# Half-select leakage limit for a sinh-law threshold selector

**The statement.** A selector on its off branch carries

$$I(V)=I_0\sinh\frac{V}{V_0},\qquad I_0>0,\quad V_0>0 .$$

Identical cells of this kind sit at the crossings of $N$ word lines and $N$ bit lines. One cell is selected with $V>0$ across it, and every unselected line is held at $V/2$. Let $L$ be the sum of the currents through all half-selected cells. For a chosen fraction $\eta>0$,

$$L\le\eta\,I(V)\quad\Longleftrightarrow\quad N-1\le\eta\cosh\frac{V}{2V_0}.$$

A strict inequality on one side corresponds to a strict inequality on the other.

**Beside "the selected off current".** $I(V)$ is the current of the selected cell at the full voltage $V$ while it is still on its off branch, that is, before it switches. The premise is therefore $V<V_{\mathrm{th}}$, with $V_{\mathrm{th}}$ the threshold voltage. The law $I(V)$ describes the whole cell between its two lines, so any element in series with the selector is taken to drop no voltage.

**Beside "under V/2 bias".** Put the selected word line at $V$, the selected bit line at $0$ and all other lines at $V/2$. A cell's voltage is its word-line potential minus its bit-line potential. The lines are taken as free of resistance, so each has one potential along its length. The $N^2$ cells then fall into four groups:

| Word line | Bit line | Number of cells | Cell voltage |
|---|---|---|---|
| selected | selected | $1$ | $V$ |
| selected | unselected | $N-1$ | $V/2$ |
| unselected | selected | $N-1$ | $V/2$ |
| unselected | unselected | $(N-1)^2$ | $0$ |

The second and third groups are the half-selected cells. The fourth group carries no current because $I(0)=0$.

## First derivation: count the cells and factor the sinh

**Step 1, the sum.** There are $2(N-1)$ half-selected cells, each at $V/2$. With the abbreviation $x=V/(2V_0)>0$,

$$L=2(N-1)\,I(V/2)=2(N-1)\,I_0\sinh x .$$

**Step 2, the reference current.** The selected cell has twice the voltage, so its current is $I(V)=I_0\sinh 2x$. Written in exponentials, this is a difference of two squares:

$$\sinh 2x=\frac{e^{2x}-e^{-2x}}{2}=\frac{(e^{x}-e^{-x})(e^{x}+e^{-x})}{2}=2\sinh x\cosh x .$$

**Step 3, the comparison.** The requirement $L\le\eta I(V)$ reads

$$2(N-1)\,I_0\sinh x\le 2\eta\,I_0\sinh x\cosh x .$$

Since $x>0$ and $I_0>0$, the common factor $2I_0\sinh x$ is positive. Dividing by it keeps the direction of the inequality, and multiplying by it restores the previous line. Hence the requirement is equivalent to

$$N-1\le\eta\cosh x=\eta\cosh\frac{V}{2V_0}.$$

**Beside "the factors of two cancel".** Two different twos meet here. One counts the two selected lines, each with its own $N-1$ half-selected cells. The other comes from the current ratio

$$\frac{I(V)}{I(V/2)}=2\cosh\frac{V}{2V_0}.$$

If the cells of one selected line are left out of the sum, the first two disappears and the second remains. The condition for the leakage of a single line is therefore $N-1\le 2\eta\cosh(V/2V_0)$. It answers a different question, namely how much current one selected-line driver carries besides that of the selected cell.

## Second derivation: slide the potential of the unselected lines

This route uses neither the factorisation of $\sinh 2x$ nor the value of $I(V/2)$. It connects the V/2 bias to another bias at which the leakage can be read off in terms of $I(V)$.

**Step 1, a family of biases.** Keep the selected lines at $V$ and $0$, but hold all unselected lines at the common potential $V/2-s$, with $0\le s\le V/2$. Cells between two unselected lines still have zero voltage. The other cells on the selected word line are at $V/2+s$, and the other cells on the selected bit line are at $V/2-s$. Their total current is

$$L(s)=(N-1)\left[I\!\left(\tfrac V2+s\right)+I\!\left(\tfrac V2-s\right)\right].$$

The V/2 bias is $s=0$, so the leakage sought is $L(0)$.

**Step 2, an equation for the family.** The off law satisfies $I''=I/V_0^2$. Differentiating $L(s)$ twice brings two minus signs from the second term, which cancel. Differentiating once leaves a difference that vanishes at $s=0$. Thus

$$L''(s)=\frac{L(s)}{V_0^2},\qquad L'(0)=(N-1)\left[I'\!\left(\tfrac V2\right)-I'\!\left(\tfrac V2\right)\right]=0 .$$

**Step 3, its solution.** The function $L(0)\cosh(s/V_0)$ obeys the same equation with the same value and slope at $s=0$. To see that it equals $L(s)$, let $D(s)$ be the difference of the two. Then $D''=D/V_0^2$ and $D(0)=D'(0)=0$. The combination $w=D'+D/V_0$ obeys

$$w'=\frac{D}{V_0^2}+\frac{D'}{V_0}=\frac{w}{V_0},\qquad w(0)=0,$$

so $w=w(0)e^{s/V_0}=0$. What remains is $D'=-D/V_0$ with $D(0)=0$, which gives $D=0$. Therefore

$$L(s)=L(0)\cosh\frac{s}{V_0}.$$

**Step 4, the far end.** At $s=V/2$ the unselected lines are at potential $0$. The $N-1$ other cells on the selected word line then have the full voltage $V$, and those on the selected bit line have none. Since $I(0)=0$,

$$L(V/2)=(N-1)\,I(V).$$

Setting $s=V/2$ in the solution and solving for $L(0)$ gives

$$L(0)=\frac{(N-1)\,I(V)}{\cosh\left(V/2V_0\right)} .$$

**Step 5, the comparison.** Because $I(V)>0$ and the hyperbolic cosine is positive, $L(0)\le\eta I(V)$ holds exactly when $N-1\le\eta\cosh(V/2V_0)$.

**Beside "the far end".** In this derivation $s$ labels values of the off-branch function. The array need not be operated at $s=V/2$. The hyperbolic cosine in the limit is the factor by which the leakage falls when the unselected lines are moved from $0$ to $V/2$.

## A model B–Te selector array

**Beside "insert numbers".** Take an array with $N=$ 1024 lines in each direction, $\eta=$ 1 and a selection voltage of 1.6 V. The B–Te selector is represented by a model device with an assumed $V_0$ of 0.1 V and an assumed $I_0$ of 0.01 pA. Its off branch is assumed to extend beyond the selection voltage. The results belong to this model and are not properties of a B–Te material.

| Quantity | Value |
|---|---|
| $x=V/(2V_0)$ | 8 |
| Current of one half-selected cell, $I(V/2)$ | 14.9 pA |
| Total half-selected leakage, $L$ | 30.5 nA |
| Selected off current, $I(V)$ | 44.4 nA |
| Ratio $L/I(V)$ | 0.686 |

The ratio is below $\eta$, so the array meets the requirement. In the form of the limit, $N-1=$ 1023 is to be compared with $\eta\cosh x=$ 1490.5.

**Beside "the largest array".** $N$ is an integer, so the largest admissible value is

$$N_{\max}=1+\left\lfloor\eta\cosh\frac{V}{2V_0}\right\rfloor .$$

For the model this is 1491. One more word line and one more bit line would break the requirement.

**Beside "the voltage needed".** For $N-1\ge\eta$ the limit can be solved for $V$, because the hyperbolic cosine increases for positive arguments:

$$V\ge V_{\min}=2V_0\,\operatorname{arcosh}\frac{N-1}{\eta}.$$

The model array needs at least 1.525 V. Together with the off-branch premise this gives the window $V_{\min}\le V<V_{\mathrm{th}}$. The window is empty if $V_{\mathrm{th}}\le V_{\min}$, and then no selection voltage satisfies both conditions.

**Beside "a steeper selector".** At fixed $V$ and for $N-1>\eta$, the same inequality bounds the voltage scale:

$$V_0\le\frac{V}{2\operatorname{arcosh}\left[(N-1)/\eta\right]} .$$

For the array above the bound is 0.1049 V. The prefactor $I_0$ appears in neither bound, since it multiplies the leakage and the reference current alike. Lowering $I_0$ reduces both currents and leaves their ratio unchanged.

Solving the limit for $V_0$ at fixed $V$ is illustrated by plotting $\eta\cosh(V/2V_0)$ against $V$ for three values of $V_0$, with $\eta=$ 1 held fixed. At the array's selection voltage of 1.6 V, the curves for the two smaller values of $V_0$ lie above the array's $N-1$, while the curve for the largest lies below it. Each curve crosses the level $N-1$ at its own $V_{\min}$, which moves to lower voltage as $V_0$ decreases.

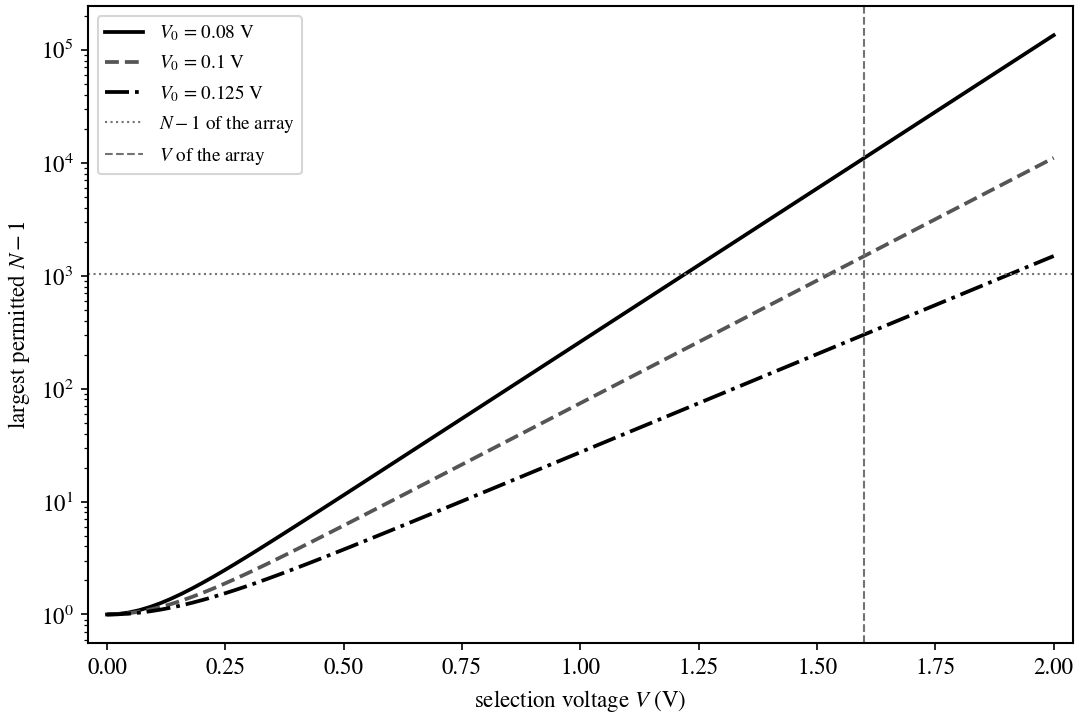

## Comments on the form of the limit

**Beside "cosh is replaced by an exponential".** Since $\cosh x=\tfrac12e^x+\tfrac12e^{-x}$, the condition

$$N-1\le\frac{\eta}{2}\,e^{V/2V_0}$$

is sufficient. It is not necessary, because it gives away the amount $\tfrac12\eta e^{-x}$. For $\eta\le1$ and $x>0$ that amount is less than $\tfrac12$, so the largest integer $N$ changes by at most one. The factor $\tfrac12$ in front of the exponential must stay: without it, the permitted $N-1$ would be too large by the factor $2/(1+e^{-2x})$.

Solved for the voltage, the sufficient condition is $V\ge2V_0\ln[2(N-1)/\eta]$. For the model array this exceeds $V_{\min}$ by 4.78 × 10⁻⁸ V. It also shows the cost of size: doubling $N-1$ raises this voltage by $2V_0\ln2$, which is 0.139 V here.

**Beside "the nonlinearity is essential".** As $V/V_0\to0$ the hyperbolic cosine tends to $1$ and the limit becomes $N-1\le\eta$. This is the result for a linear resistor, whose half-selected cells each carry half the selected current. With $\eta=1$ such an array can have at most two word lines and two bit lines.

**Beside "leakage power".** Each half-selected cell drops $V/2$, so all of them together dissipate $P_{\mathrm h}=(V/2)L$. The selected cell dissipates $P_{\mathrm s}=V\,I(V)$. Hence

$$\frac{P_{\mathrm h}}{P_{\mathrm s}}=\frac{L}{2I(V)}\le\frac{\eta}{2}$$

whenever the leakage requirement is met. The model gives 0.343 for this ratio. A limit on power and a limit on current with the same numerical fraction are thus different requirements.

**Beside "exactly V/2".** The second derivation also gives the effect of a common error $s$ in the potential of all unselected lines. Because $L(s)=L(0)\cosh(s/V_0)$ is even in $s$, errors of either sign act alike, and the limit becomes

$$N-1\le\eta\,\frac{\cosh(V/2V_0)}{\cosh(s/V_0)},\qquad |s|\le\frac V2 .$$

The denominator is smallest at $s=0$. Among all common potentials between $0$ and $V$, the midpoint therefore gives the least leakage. The model array tolerates a common error of up to 0.0923 V.

**Beside "unselected cells see no voltage".** This needs the unselected word lines and the unselected bit lines to share one potential. A difference $\delta>0$ between the two sets places $(N-1)^2$ cells at $\delta$. Their total current equals the nominal half-selected leakage $L(0)$ when

$$(N-1)^2\sinh\frac{\delta}{V_0}=2(N-1)\sinh\frac{V}{2V_0},
\qquad
\delta=V_0\operatorname{arsinh}\!\left[\frac{2\sinh(V/2V_0)}{N-1}\right].$$

For the model this difference is 0.179 V. The current of these cells is not part of $L$, so a budget for the total array current must add it separately.

## What each route assumes

**Shared premises.** Both routes take identical cells, lines without resistance, a common potential $V/2$ on all unselected lines, and a selected cell that has not yet switched. Both define the leakage as the sum over the half-selected cells of both selected lines.

**First derivation.** It uses the off law at three voltages: $0$, $V/2$ and $V$. Between these points the current may follow any curve, provided that $I(0)=0$ and that the values at $V/2$ and $V$ are those of the sinh law with one $I_0$ and one $V_0$. The algebraic step is the factorisation of $\sinh2x$.

**Second derivation.** It uses the differential equation $I''=I/V_0^2$ over the whole interval from $0$ to $V$, together with $I(0)=0$ and $I(V)>0$. It does not need the value of $I_0$ or an explicit formula for $I$. These conditions nevertheless fix the form of the law, since the solutions of the equation that vanish at zero are multiples of $\sinh(V/V_0)$. In return for the stronger premise on the interval, this route gives the leakage for every common potential of the unselected lines between $0$ and $V/2$, and by symmetry between $V/2$ and $V$.